Appendix A. Free energy, pressure, entropy and adiabats of the photon gas

A.1 Premises and conventions

The thermodynamic functions of thermal radiation follow from its canonical partition function under four premises.

(i) Modes. The system is the free electromagnetic field in an empty cube of side L and volume V = L³, with periodic boundary conditions. Its normal modes are plane waves with wave vectors q = (2π/L)(m₁, m₂, m₃), where m₁, m₂ and m₃ are integers, not all zero. Each wave vector carries two transverse polarisations, both of angular frequency ω = c|q|. The index j labels a mode, that is, a wave vector together with a polarisation.

(ii) Energies. The modes are independent quantum harmonic oscillators. A state of the field is specified by the photon numbers n_j = 0, 1, 2, … and has the energy E = Σ_j n_j ħω_j. Energies and pressures are counted from those of the vacuum state at the same volume, so the zero-point term is left out by convention.

(iii) Equilibrium. The field is in equilibrium with a heat bath at temperature T > 0 that absorbs and emits photons of all frequencies. The coupling is taken in the weak limit, in which it adds no term to E. The total photon number is subject to no constraint.

(iv) Large volume. The side of the cube is large compared with the thermal length λ = ħc/(k_B T). Extensive quantities are represented by their terms proportional to V, obtained in the limit L/λ → ∞ at fixed T.

Here ħ is the reduced Planck constant, c the speed of light and k_B the Boltzmann constant. The internal energy is U, the energy density u = U/V, the entropy S and the pressure P. The Helmholtz free energy is F = U − TS, the enthalpy H = U + PV and the Gibbs energy G = F + PV. The first law is written dU = δQ − P dV, so δQ is the heat received by the gas and P dV the work done by it. The dimensionless energy of a photon in mode j is x_j = ħω_j/(k_B T) = λ|q_j|.

A.2 Partition function and free energy

The canonical partition function Z is the sum of exp[−E/(k_B T)] over all states. By premise (ii) the exponential is a product of one factor for each mode, and by premise (iii) each n_j runs over its values independently of the others. The sum therefore factorises into geometric series, which converge because every x_j is positive:

Z = Π_j Z_j,   Z_j = Σ_n exp(−n x_j) = 1/[1 − exp(−x_j)].   (A1)

The free energy F = −k_B T ln Z is then a sum over modes,

F = k_B T Σ_j ln[1 − exp(−x_j)].   (A2)

The probability w_j(n) of finding n photons in mode j is the corresponding term of Z_j divided by Z_j. The mean photon number of the mode is −d ln Z_j/dx_j, which is the Planck distribution:

w_j(n) = [1 − exp(−x_j)] exp(−n x_j),   ⟨n_j⟩ = 1/[exp(x_j) − 1].   (A3)

To evaluate sums over modes, note that the points λq form a cubic lattice of spacing 2πλ/L, which tends to zero under premise (iv). The summands that occur below decay exponentially at large x and grow no faster than 1/x at the origin, a singularity that is integrable in three dimensions. The sums thus go over into integrals.

Each wave vector occupies a volume (2π)³/V of q-space. The modes with frequency below ω fill a sphere of radius ω/c, so with two polarisations their number is 2(4π/3)(ω/c)³ V/(2π)³ = Vω³/(3π²c³). Differentiation gives Vω² dω/(π²c³) modes in the interval dω. In terms of x = ħω/(k_B T), for a summand f,

Σ_j f(x_j) → [V/(π²λ³)] ∫ x² f(x) dx.   (A4)

All integrals over x run from 0 to ∞. Applied to (A2), this rule gives

F = [k_B T V/(π²λ³)] ∫ x² ln[1 − exp(−x)] dx.   (A5)

The logarithm has the expansion ln[1 − exp(−x)] = −Σ_ℓ exp(−ℓx)/ℓ, with ℓ = 1, 2, 3, …. All its terms have the same sign, so the monotone convergence theorem permits integration term by term. For a whole number r, repeated integration by parts gives

∫ x^r exp(−ℓx) dx = r!/ℓ^(r+1).   (A6)

With r = 2, and with the value ζ(4) = π⁴/90 of the Riemann zeta function ζ(s) = Σ_ℓ 1/ℓ^s,

∫ x² ln[1 − exp(−x)] dx = −2 Σ_ℓ 1/ℓ⁴ = −π⁴/45.   (A7)

Inserting (A7) into (A5) gives F = −(π²/45) k_B T V/λ³. Substitution of λ turns this into

F = −aVT⁴/3,   a = π²k_B⁴/(15ħ³c³).   (A8)

The radiation constant defined here has the value a = 7.566 × 10⁻¹⁶ J/(m³ K⁴).

A.3 Entropy, pressure, energy and heat capacity

For a reversible change δQ = T dS. The first law and the definition of F then give dF = −S dT − P dV, so the entropy and the pressure are the first derivatives of (A8):

S = −(∂F/∂T)_V = (4/3) aVT³,   (A9)

P = −(∂F/∂V)_T = aT⁴/3.   (A10)

The internal energy is U = F + TS = (−1/3 + 4/3) aVT⁴, that is,

U = aVT⁴,   u = aT⁴.   (A11)

This is the Stefan–Boltzmann law for the energy density. Using it to eliminate a from (A8), (A9) and (A10) gives

P = u/3,   S = (4/3) U/T,   F = −U/3 = −PV.   (A12)

At constant volume no work is done, so the heat capacity is

C_V = (∂U/∂T)_V = 4aVT³,   so that S = C_V/3.   (A13)

By (A9) and (A13), the entropy and the heat capacity per unit volume both tend to zero as T³ when T → 0.

The energy can also be summed directly over the modes, as U = Σ_j ⟨n_j⟩ ħω_j. The expansion 1/[exp(x) − 1] = Σ_ℓ exp(−ℓx) and (A6) with r = 3 give

∫ x³ dx/[exp(x) − 1] = 6ζ(4) = π⁴/15.   (A14)

By (A4), therefore, U = (π²/15) k_B T V/λ³, which is (A11).

The factor 1/3 in the pressure can be traced to the frequencies. At fixed integers m₁, m₂, m₃ each frequency is proportional to 1/L = V^(−1/3), so dω_j/dV = −(1/3) ω_j/V. The derivative of the sum (A2) with respect to ħω_j at fixed T is ⟨n_j⟩. The chain rule then gives

P = −Σ_j ⟨n_j⟩ ħ dω_j/dV = (1/3) U/V.   (A15)

This step does not use premise (iv). The relation P = u/3 is thus a consequence of the linear dispersion ω = c|q| and of the three dimensions of space.

The entropy of a single mode follows from the Gibbs formula S_j = −k_B Σ_n w_j(n) ln w_j(n). Inserting (A3), and using exp(x_j) = (1 + ⟨n_j⟩)/⟨n_j⟩ in the second step, gives

S_j/k_B = x_j⟨n_j⟩ − ln[1 − exp(−x_j)] = (1 + ⟨n_j⟩) ln(1 + ⟨n_j⟩) − ⟨n_j⟩ ln⟨n_j⟩.   (A16)

Summed over the modes, the first form gives S = (U − F)/T, in agreement with (A9). The second form shows that the entropy is determined by the mean occupation numbers, without further reference to the frequencies.

A.4 Photon number, Gibbs energy and chemical potential

The mean total photon number is N = Σ_j ⟨n_j⟩. By (A4), and by (A6) with r = 2,

N = [V/(π²λ³)] ∫ x² dx/[exp(x) − 1] = 2ζ(3)V/(π²λ³).   (A17)

Thus N is fixed by T and V, and it is proportional to VT³, as the entropy is. Writing (A9) as S = (4π²/45) k_B V/λ³ and dividing by (A17) gives an entropy per photon that depends on neither variable:

S/(Nk_B) = 2π⁴/[45ζ(3)] = 3.602.   (A18)

The two remaining thermodynamic potentials follow from (A12):

G = F + PV = 0,   H = U + PV = 4U/3 = TS.   (A19)

A chemical potential is a derivative with respect to particle number, so its definition needs a free energy in which the photon number is an independent variable. Let Z_M be the part of the sum Z that comes from states with Σ_j n_j = M, and let F_M = −k_B T ln Z_M. Since Z = Σ_M Z_M is a sum of positive terms, no Z_M exceeds Z, and

F_M ≥ F for every M.   (A20)

The probability of finding M photons is Z_M/Z = exp[−(F_M − F)/(k_B T)]. The most probable photon number is therefore the one that minimises F_M. In the large-volume limit M is treated as continuous, and the chemical potential is μ = ∂F_M/∂M at fixed T and V.

To locate the minimum, introduce the fugacity z = exp[μ/(k_B T)], with 0 < z ≤ 1. The grand canonical sum weights each state with an extra factor z^M, which replaces exp(−x_j) in (A1) by z exp(−x_j). The expansion that led to (A7) now gives the grand potential

Ω = k_B T Σ_j ln[1 − z exp(−x_j)] = −k_B T B g₄(z),   (A21)

where B = (2/π²) V/λ³ and g_s(z) = Σ_ℓ z^ℓ/ℓ^s. Differentiating the series term by term gives z dg_s/dz = g_(s−1). The photon number is −∂Ω/∂μ at fixed T and V, and the equivalence of ensembles in the large-volume limit gives F_M = Ω + μM. Hence

M = B g₃(z),   F_M = k_B T B [g₃(z) ln z − g₄(z)].   (A22)

The derivatives with respect to z are dM/dz = B g₂(z)/z, which is positive, and dF_M/dz = k_B T B g₂(z) (ln z)/z. Their ratio is

∂F_M/∂M = k_B T ln z,   (A23)

which is negative for z < 1. As z rises from 0 to 1, the number M rises from 0 to Bζ(3), which is the value N of (A17). At the same time F_M falls to −k_B T Bζ(4), which is the value F of (A8). The lower bound (A20) is thus reached at M = N, and the slope (A23) tends to zero as this point is approached. The unconstrained gas sits at the minimum of the free energy with respect to photon number, and there

μ = 0.   (A24)

For an extensive system of one component, Euler's relation reads G = μN. With N > 0, the result G = 0 of (A19) is therefore equivalent to (A24).

A.5 Reversible adiabats

On a reversible adiabat the gas passes through equilibrium states and receives no heat, so T dS = 0. By (A9), constant entropy means

VT³ = constant.   (A25)

The first law gives the same curve directly. With (A10) and (A11), the condition dU + P dV = 0 becomes 4aVT³ dT + (4/3) aT⁴ dV = 0. Division by 4aVT⁴ leaves dT/T + (1/3) dV/V = 0, whose integral is (A25).

Solving (A9) for the temperature gives T = [(3/4) S/(aV)]^(1/3). Inserting this into (A10) gives the adiabat in the pressure–volume plane,

PV^(4/3) = (a/3) [(3/4) S/a]^(4/3) = constant.   (A26)

Since V = L³, the temperature varies as 1/L, the pressure and the energy density as 1/L⁴, and the energy U = 3PV as 1/L. By (A13) and (A18), the heat capacity C_V and the mean photon number N are fixed multiples of S and stay constant. Logarithmic differentiation of (A26) gives dP/P = −(4/3) dV/V, so the adiabatic compressibility is

κ_S = −(1/V)(∂V/∂P)_S = 3/(4P).   (A27)

Between states 1 and 2 on one adiabat the pressure is P = P₁(V₁/V)^(4/3). The work done by the gas is its integral from V₁ to V₂:

W = 3P₁V₁ [1 − (V₁/V₂)^(1/3)] = U₁(1 − T₂/T₁) = U₁ − U₂.   (A28)

Because F = −U/3, the free energy changes by F₂ − F₁ = W/3, and so it rises in an adiabatic expansion.

By premise (ii) the modes exchange no energy with one another. It therefore has to be shown that the field stays in an equilibrium state when it expands with no bath present. For such an expansion premise (iii) is imposed on the initial state and is afterwards replaced by the following one.

(v) Slow, isolated expansion. The field exchanges no energy with matter, and the cube remains a cube while its side changes from L₁ to L. The change is taken in the slow limit, in which each frequency changes by a vanishing fraction during one period. By the quantum adiabatic theorem each oscillator then keeps its quantum number n_j.

Under premise (v) the probabilities w_j(n) keep their initial values, while each frequency changes from its initial value ω_j to ω_j L₁/L. Define

T = T₁L₁/L.   (A29)

Frequency and temperature are then multiplied by the same factor, so every x_j is unchanged. The conserved probabilities are consequently those of (A3) for the new frequencies at the temperature T, which is common to all modes. The field remains in a canonical state without any absorption or emission. Its entropy is conserved mode by mode, according to (A16), and (A29) is the adiabat (A25). The ratio L/λ is proportional to LT and is also conserved, so premise (iv) holds along the whole path if it holds at the start.

A.6 Isothermal compressibility and heat capacity at constant pressure

The pressure (A10) does not contain the volume, so

(∂P/∂V)_T = 0.   (A30)

Each isotherm is therefore also an isobar. In a reversible isothermal expansion by ΔV the bath supplies new photons at constant number density, and by (A9) the gas receives the heat

Q = TΔS = (4/3) aT⁴ΔV = 4PΔV.   (A31)

Of this heat, 3PΔV raises the internal energy and PΔV is delivered as work. The volume thus changes with no change of pressure, and heat is absorbed at constant pressure with no change of temperature. Neither the isothermal compressibility κ_T = −(1/V)(∂V/∂P)_T nor the heat capacity C_P = T(∂S/∂T)_P has a finite value.

Their divergence can be stated as a limit. Add to the cube a fixed number N_g of particles of a classical monatomic ideal gas, at the same temperature and with no interaction energy. The free energies of the two components add, and so do their pressures and their heat capacities at constant volume. With P still denoting the radiation pressure and P_g = N_g k_B T/V that of the particles, the mixture has

P_tot = P + P_g,   C_V,tot = (V/T)(12P + 3P_g/2).   (A32)

The derivatives of the total pressure are (∂P_tot/∂V)_T = −P_g/V and (∂P_tot/∂T)_V = (4P + P_g)/T. The first of these gives the compressibility of the mixture,

κ_T = 1/P_g.   (A33)

Since this is finite for P_g > 0, the thermodynamic identity C_P = C_V,tot + TVκ_T [(∂P_tot/∂T)_V]² applies. Its last term equals V(4P + P_g)²/(TP_g). Expanding the square and adding (A32) gives

C_P = (V/T)(16P²/P_g + 20P + 5P_g/2).   (A34)

The pure photon gas is recovered as P_g → 0 at fixed T and V. In that limit κ_T and C_P both diverge as 1/P_g, while C_V,tot tends to the finite value (A13). The ratio C_P/C_V is therefore infinite for the photon gas. The exponent 4/3 of the adiabat (A26) is not this ratio; by (A27) it is the quantity 1/(Pκ_S).

The heat capacities C_P and C_V,tot of the mixture, in units of the photon-gas value C_V of (A13), are plotted against P_g/P at fixed T and V. Where the particles dominate, the two curves run parallel, with the ratio 5/3 of a monatomic ideal gas. As the particles are removed, C_V,tot levels off at C_V, whereas C_P passes through a minimum and then diverges along the leading term of (A34), C_P/C_V ≈ 4P/(3P_g).

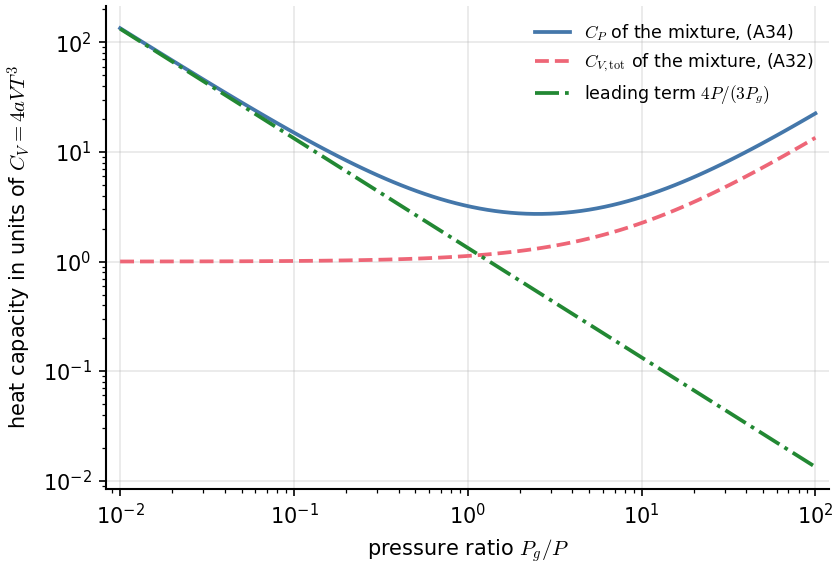

A.7 Numerical illustration: cooling of the cosmic background

Model the cosmic background as a photon gas that is in equilibrium at T₁ = 3000 K and cools to T₂ = 2.725 K. The cube is taken to expand with space, so that L is proportional to the cosmic scale factor. Premises (i), (ii), (iv) and (v) are assumed throughout the cooling, and the results are those of this model.

By (A29), lengths grow by the factor

L₂/L₁ = T₁/T₂ = 1101.

The volume grows by the cube of this factor, 1.33 × 10⁹, and the pressure and the energy density fall by its fourth power, 1.47 × 10¹².

Choose the cube whose final side is L₂ = 1 m. Its initial side is L₁ = 0.908 mm. The thermal length grows from 0.763 μm to 0.840 mm, so that L/λ = 1190 at both ends, a large ratio as premise (iv) requires. Equations (A8), (A10), (A11), (A17) and (A27) give the following values, first at T₁ and then at T₂.

Volume V: 7.49 × 10⁻¹⁰ m³ and 1 m³
Energy density u: 0.0613 J/m³ and 4.17 × 10⁻¹⁴ J/m³
Pressure P: 0.0204 Pa and 1.39 × 10⁻¹⁴ Pa
Photon density N/V: 5.48 × 10¹¹ cm⁻³ and 411 cm⁻³
Internal energy U: 4.59 × 10⁻¹¹ J and 4.17 × 10⁻¹⁴ J
Free energy F: −1.53 × 10⁻¹¹ J and −1.39 × 10⁻¹⁴ J
Adiabatic compressibility κ_S: 36.7 Pa⁻¹ and 5.39 × 10¹³ Pa⁻¹

The entropy of the cube is the same in both states, S = 2.04 × 10⁻¹⁴ J/K. So are the heat capacity, C_V = 6.12 × 10⁻¹⁴ J/K, and the mean photon number, N = 4.11 × 10⁸. The Gibbs energy and the chemical potential are zero along the whole path.

By (A28), the radiation in the cube does the work W = 4.59 × 10⁻¹¹ J, and its free energy rises by W/3 = 1.53 × 10⁻¹¹ J. At 2.725 K it retains all of its entropy and all of its photons, but a fraction T₂/T₁ = 9.08 × 10⁻⁴ of its initial energy: the mean energy per photon, U/N, has fallen from 0.698 eV to 0.634 meV.